Core projectors: the Huzinaga operator and the error of a finite level shift

Conventions

Atomic units (hartree, bohr) are used unless another unit is named. F is a fixed Hermitian one-electron operator, such as a Fock operator built from a frozen density. It acts on a finite-dimensional space that contains the orthonormal core orbitals |c⟩. The core projector and its complement are

P = Σ_c |c⟩⟨c|,   Q = 1 − P,

with P² = P, Q² = Q and PQ = QP = 0. Inserting P + Q = 1 on both sides of F gives

F = A + B + B† + C,   A = PFP,   B = PFQ,   C = QFQ.   (1)

A acts within the core space (the range of P), C acts within the valence space (the range of Q), and B couples the two. A unitary mixing of the core orbitals leaves P unchanged, so we choose them to diagonalise A: A|c⟩ = e_c|c⟩, with e_1 the lowest core level. In the valence space C has the lowest eigenvalue e_v, with normalised eigenvector |v⟩, and further eigenvalues e_w, with orthonormal eigenvectors |w⟩. We assume that e_v is nondegenerate and that e_c < e_v < 0 for every c. Matrix elements are written F_cv = ⟨c|F|v⟩, and energy errors are measured from e_v.

Problem 1. At the words "orthogonal to the core"

Minimise ⟨ψ|F|ψ⟩ over normalised ψ with Pψ = 0. Is the minimiser an eigenfunction of F?

Solution. An admissible ψ obeys ψ = Qψ, so ⟨ψ|F|ψ⟩ = ⟨ψ|C|ψ⟩. By the variational principle the minimum is e_v, reached at ψ = v. Since A and B† annihilate v, equation (1) gives

F|v⟩ = e_v|v⟩ + |f⟩,   |f⟩ = B|v⟩ = Σ_c F_cv |c⟩.   (2)

Thus v is an eigenfunction of F if and only if every F_cv vanishes. The residual f lies in the core space and is orthogonal to v, so the squared norm of (2) yields

K ≡ ⟨f|f⟩ = Σ_c |F_cv|² = ⟨v|F²|v⟩ − e_v².   (3)

K is the variance of F in the state v. It is the same for every orthonormal set that spans the core space.

Problem 2. At the words "commutes with P"

Find the blocks of H_κ = F − κ(FP + PF) for real κ. Which κ makes it commute with P, and what is the spectrum then?

Solution. From (1), FP = A + B† and PF = A + B. The sum is Hermitian and contains the core block twice and each coupling block once. Hence

H_κ = (1 − 2κ)A + (1 − κ)(B + B†) + C.

P commutes with A and C. From PB = B and BP = 0 follow [P, B] = B and [P, B†] = −B†, so

[P, H_κ] = (1 − κ)(B − B†).

For B ≠ 0 the commutator vanishes at κ = 1 and at no other value. This choice defines the Huzinaga operator

H = F − (FP + PF) = C − A.   (4)

The subtraction that cancels the coupling once removes the core block twice, which reverses its sign. The eigenpairs of H are therefore

H|c⟩ = −e_c|c⟩,   H|v⟩ = e_v|v⟩,   H|w⟩ = e_w|w⟩.

No step required the core orbitals to be eigenfunctions of F: the numbers that change sign are the eigenvalues of PFP. Because −e_c > 0 > e_v, the lowest eigenvector of H is v. An unconstrained minimisation with H thus solves the constrained problem of Problem 1.

This ordering depends on the zero of energy. Replacing F by F + s, with s a real constant, replaces H by H + s(Q − P). The valence level moves to e_v + s and the reflected core levels move to −e_c − s. The vector v remains the lowest as long as s < −(e_c + e_v)/2 for every c.

Problem 3. At the words "overlap integrals suffice"

Write the matrix of H for basis functions χ_i. When does H reduce to F plus a sum of shifted core projectors?

Solution. Inserting the sum for P into (4), with F_ij = ⟨χ_i|F|χ_j⟩, gives

H_ij = F_ij − Σ_c [⟨χ_i|F|c⟩⟨c|χ_j⟩ + ⟨χ_i|c⟩⟨c|F|χ_j⟩].   (5)

This form needs the integrals of F between core orbitals and basis functions. Compare H with

H′ = F − 2PFP = F + Σ_c (−2e_c)|c⟩⟨c|.   (6)

By (1) and (4), H′ − H = B + B†. The two operators coincide if and only if B = 0. That condition means QF|c⟩ = 0, or F|c⟩ = e_c|c⟩, for every core orbital. The matrix of (6) is

H′_ij = F_ij + Σ_c (−2e_c)⟨χ_i|c⟩⟨c|χ_j⟩,   (7)

so the added term is built from the core energies and overlap integrals alone. Each coefficient −2e_c is positive and carries its level from e_c to −e_c. For B ≠ 0, H′ has the same diagonal blocks as H but retains the whole coupling.

If the χ_i span a subspace that does not contain the core orbitals, the eigenvectors of the matrix problem need not be orthogonal to the core. The Rayleigh–Ritz principle still places every eigenvalue obtained from (5) at or above e_v, because e_v is the lowest eigenvalue of H in the whole space.

Problem 4. At the words "shift the core out of the way"

Let D = PDP be a Hermitian shift within the core space; D = μP and D = −2PFP are two cases. Let d be the lowest eigenvalue of A + D in that space, and assume d > e_v. Eliminate the core component and bound the lowest eigenvalue E of F + D from both sides.

Solution. Write the eigenvector as ψ = x + y with x = Pψ and y = Qψ. Projecting (F + D)ψ = Eψ with P and with Q gives

(A + D − E)x + By = 0,   B†x + (C − E)y = 0.   (8)

The trial function v has Dv = 0 and expectation value e_v, so E ≤ e_v. If f ≠ 0, then v is not an eigenvector of F + D, and E < e_v.

In the core space every eigenvalue of A + D − E is now at least d − e_v > 0. Its inverse G(E) in that space exists, is positive and has norm at most 1/(d − e_v). Equations (8) become

x = −G(E)By,   [C − B†G(E)B]y = Ey.   (9)

Here y ≠ 0, since y = 0 would force x = 0. Normalising y and taking the scalar product of the second equation with y gives E = ⟨y|C|y⟩ − ⟨By|G(E)|By⟩. The first term is at least e_v, and the subtracted term is at most ‖B‖²/(d − e_v), where ‖B‖ is the largest singular value of B. Therefore

e_v − ‖B‖²/(d − e_v) ≤ E ≤ e_v.   (10)

A finite shift with f ≠ 0 thus undershoots the constrained minimum. For D = μP we have d = μ + e_1, so the premise reads μ > e_v − e_1: the uniform shift has to lift the deepest core level above the valence level. By (10), E tends to e_v as μ → ∞.

Problem 5. At the words "core admixture"

Under the premise of Problem 4, find the core component and the energy error to lowest order in the coupling, at fixed D.

Solution. Replace B by tB, and let O(Bⁿ) stand for terms of order tⁿ as t → 0. At t = 0 the eigenvalue e_v of F + D is nondegenerate, so E and ψ have power series in t. Choose the normalisation ⟨v|ψ⟩ = 1.

The unitary operator Q − P reverses the signs of B and x and leaves A, C, D and y unchanged. Consequently E and y are even in t, and x is odd. We may then put y = v + O(B²) and E = e_v + O(B²) in the first equation of (9). The scalar product of the second equation of (8) with v gives E − e_v = ⟨f|x⟩. Together these yield

x = −(A + D − e_v)⁻¹f + O(B³),
E − e_v = −⟨f|(A + D − e_v)⁻¹|f⟩ + O(B⁴),   (11)

with the inverse taken in the core space. For D = μP the inverse is diagonal in the orbitals |c⟩. The admixtures a_c = ⟨c|ψ⟩ and the error are

a_c = −F_cv/(μ + e_c − e_v) + O(B³),
E − e_v = −Σ_c |F_cv|²/(μ + e_c − e_v) + O(B⁴).   (12)

Each denominator is the distance from the valence level up to the shifted core level. For the operator H′, replace μ in each term by −2e_c. The denominators become −e_c − e_v = |e_c| + |e_v|, so using (6) with core orbitals that are not eigenfunctions of F causes an error of second order in the coupling.

One core and one valence orbital provide a check. With a real coupling b ≠ 0 and Δ = μ + e_c − e_v > 0, the secular equation is (E − e_v)(E − e_v − Δ) = b². Its lower root is

E − e_v = [Δ − √(Δ² + 4b²)]/2 = −b²/Δ + b⁴/Δ³ − …,

and the admixture is (E − e_v)/b = −b/Δ + b³/Δ³ − …. Both series converge for 2|b| < Δ, and their first terms reproduce (12).

Problem 6. At the words "to leading order in 1/μ"

Take D = μP and let μ → ∞ at fixed coupling of any strength. Expand E through μ⁻². Then find the core weight ρ = ⟨P⟩ and the expectation value ⟨F⟩ in the normalised eigenvector.

Solution. By (10), E stays bounded, so the geometric series gives

G(E) = 1/μ − (A − E)/μ² + O(μ⁻³).

The operator in the second equation of (9) is then

C − B†B/μ + B†(A − E)B/μ² + O(μ⁻³).

Apply nondegenerate perturbation theory to the eigenvalue e_v of C. The term −B†B/μ contributes −K/μ in first order and a term in μ⁻² in second order. The next term contributes in first order, and E may be replaced by e_v in it because their difference is O(1/μ). The result is

E = e_v − K/μ + L/μ² + O(μ⁻³),   (13)

L = Σ_c |F_cv|²(e_c − e_v) − Σ_w |Σ_c F_wc F_cv|²/(e_w − e_v).   (14)

The leading error is −Σ_c |F_cv|²/μ, with no assumption of weak coupling. Expanding (12) in 1/μ reproduces K and the first sum in L. The second sum is of fourth order in B and therefore belongs to the remainder of (12). For K > 0 our ordering of levels makes L negative, so at large μ the error is larger in magnitude than K/μ.

The Hellmann–Feynman theorem gives ρ = dE/dμ, and by definition E = ⟨F⟩ + μρ. Differentiating (13) leads to

ρ = K/μ² − 2(L/μ³) + O(μ⁻⁴),
⟨F⟩ = E − μρ = e_v − 2(K/μ) + O(μ⁻²),
E + μρ = e_v − L/μ² + O(μ⁻³).   (15)

The core weight falls as μ⁻², but its contribution μρ to the eigenvalue falls as μ⁻¹. Removing that contribution from E doubles the leading error. Adding it a second time cancels the leading error.

Problem 7. At the words "Cu 4s with a model potential core"

An ab initio model potential (AIMP) operator for one valence electron has three parts. They are the kinetic energy, a potential representing the nucleus and the Coulomb and exchange fields of the frozen core, and the shift

D = Σ_c (−2e⁰_c)|c⁰⟩⟨c⁰|,

built from the stored orbitals |c⁰⟩ and energies e⁰_c of a reference calculation. For Cu take Z = 29 and assign the N = 28 electrons of 1s²2s²2p⁶3s²3p⁶3d¹⁰ to the core. As a model, merge the core Coulomb and exchange fields into one local function:

V(r) = −[Z − N + Σ_k N_k exp(−γ_k r²)]/r.   (16)

Assume N_k = 10, 13, 5 and γ_k = 300, 6, 0.7 bohr⁻² for k = 1, 2, 3. The N_k add up to N, so V tends to −Z/r near the nucleus and to −1/r far away. As the space of s functions assume the span of 14 normalised Gaussians,

χ_i = (2α_i/π)^(3/4) exp(−α_i r²),   α_i = α_0 βⁱ,   i = 0, …, 13,

with α_0 = 0.02 bohr⁻² and β = 2.5. All numbers below belong to this model and are not properties of real copper.

Take F⁰ = −∇²/2 + V, restricted to this space, as the reference operator. Find its core and 4s levels, and apply the shift D.

Solution. The p and d core orbitals are orthogonal to s functions, and a spherical potential does not couple them to s functions. The projector therefore reduces to the 1s, 2s and 3s terms.

Put p = α_i + α_j. The integrals of r, r² and r⁴ times exp(−pr²) from 0 to ∞ are 1/(2p), √π/(4p^(3/2)) and 3√π/(8p^(5/2)). Writing the kinetic energy as half the integral of ∇χ_i·∇χ_j, we obtain

S_ij = ⟨χ_i|χ_j⟩ = [2√(α_i α_j)/p]^(3/2),
⟨χ_i|−∇²/2|χ_j⟩ = (3α_i α_j/p) S_ij,
⟨χ_i|exp(−γr²)/r|χ_j⟩ = 2p^(3/2) S_ij/[√π (p + γ)].   (17)

The last formula with γ = 0 covers the Coulomb tail. The generalised eigenvalue problem with overlap matrix S gives the four lowest levels, in hartree:

1s: −325.8
2s: −40.18
3s: −4.288
4s: −0.27041

The first three eigenvectors are stored as the |c⁰⟩ and define P. They are eigenfunctions of F⁰ in this space, so B = 0 and F⁰ + D is the Huzinaga operator of F⁰. Its matrix (7) has the lowest eigenvalue −0.27041 hartree, equal to the 4s level. Since the shift leaves the eigenvectors unchanged, the 4s orbital keeps its radial nodes while becoming the lowest state.

Problem 8. At the words "the stored core does not match the operator"

Represent an imperfect model potential by multiplying every γ_k in (16) by 1 + η, with an assumed η = 0.05. Call the resulting operator F, and keep the stored orbitals and energies. Compare the 4s energies from (a) the Huzinaga operator, (b) the AIMP shift and (c) uniform shifts μ = 500, 2000 and 10000 hartree.

Solution. (a) Formula (5) holds for any orthonormal set spanning the core space, so we evaluate it with the stored orbitals. Its lowest eigenvalue is e_v = −0.24922 hartree, and the eigenvector v is orthogonal to all three of them. The core levels e_c are the eigenvalues of the 3 × 3 matrix of F between the stored orbitals. In hartree, these levels and the couplings are

1s: e_c = −322.9,   |⟨c⁰|F|v⟩| = 0.0277
2s: e_c = −39.43,   |⟨c⁰|F|v⟩| = 0.0107
3s: e_c = −3.989,   |⟨c⁰|F|v⟩| = 0.0431

The ordering e_c < e_v < 0 holds, and (3) gives K = 0.00274 hartree².

By the Courant–Fischer theorem, the fourth eigenvalue of F is the largest value that the constrained minimum takes over all three-dimensional core spaces. It cannot lie below e_v, and here it lies 13.6 meV above it. The Huzinaga operator thus returns the 4s energy for the stored core, which differs from the 4s eigenvalue of F.

(b) For the AIMP shift, d = 4.59 hartree exceeds e_v, so Problems 4 and 5 apply. We use the matrix form (11), which does not require A to be diagonal in the stored orbitals. It predicts an error of −10.6 meV, and diagonalising F + D gives −10.6 meV.

Keeping just the 3s diagonal element of A + D − e_v, which is 4.84 hartree, and the 3s component of f gives −10.4 meV. The shallowest core orbital receives the smallest shift and accounts for more than half of the error.

(c) A uniform shift has to exceed e_v − e_1 = 322.7 hartree, and all three values do. The errors E − e_v, in meV, are

μ = 500:   diagonalisation −0.226,   formula (12) −0.226,   −K/μ −0.149
μ = 2000:   diagonalisation −0.0393,   formula (12) −0.0393,   −K/μ −0.0372
μ = 10000:   diagonalisation −0.00752,   formula (12) −0.00752,   −K/μ −0.00744

Every error is negative, as (10) requires, and each is smaller in magnitude than that of the AIMP shift. Formula (12) agrees with the diagonalisation to within 1 percent in all three cases.

The comparison in (c) extends to other uniform shifts when the magnitude of the error (12) is plotted against μ at fixed η = 0.05, with the three diagonalisations as points and the AIMP error as a horizontal line. At large μ the curve merges with the leading term K/μ of (13). As μ decreases towards e_v − e_1 = 322.7 hartree, the shifted 1s level approaches the valence level from above, and the error rises steeply beyond K/μ.

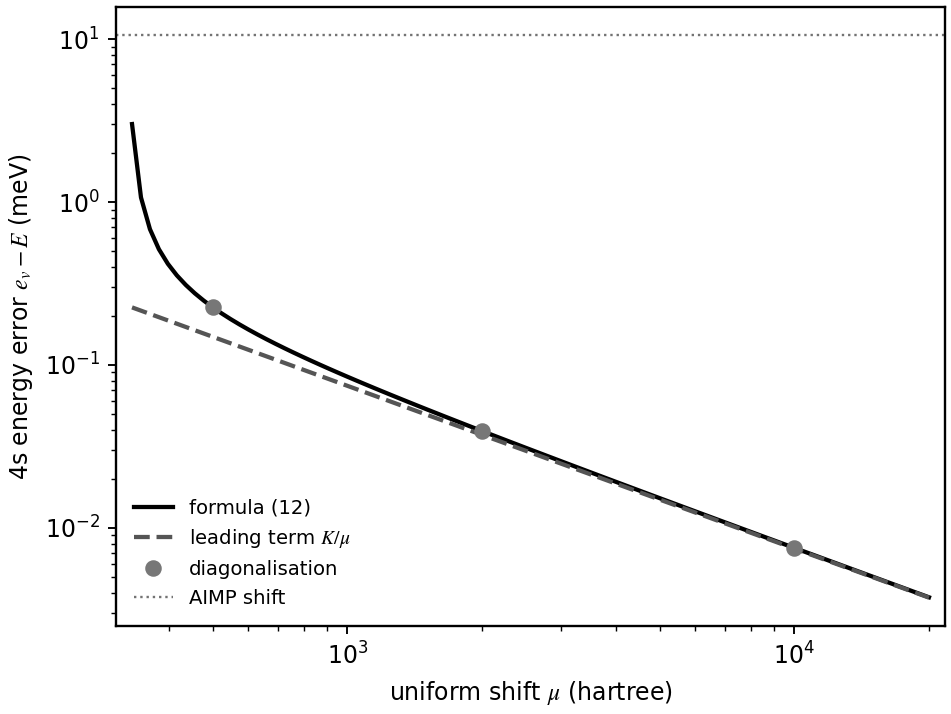

At μ = 2000 hartree the normalised eigenvector has the core weight ρ = 7.67 × 10⁻¹⁰, and the admixtures (12) give Σ_c |a_c|² = 7.67 × 10⁻¹⁰. The three energies of Problem 6 differ from e_v as follows:

⟨F⟩ − e_v = −0.0811 meV,
E − e_v = −0.0393 meV,
E + μρ − e_v = 0.00247 meV.

The leading term of (13) has the magnitude ε = 0.001 meV at μ = K/ε = 7.4 × 10⁴ hartree. This shift is much larger than e_v − e_1, and diagonalisation with it gives E − e_v = −0.0010 meV. The Huzinaga matrix (5) gives e_v with no shift parameter, using the integrals ⟨χ_i|F|c⁰⟩ in addition to the overlaps.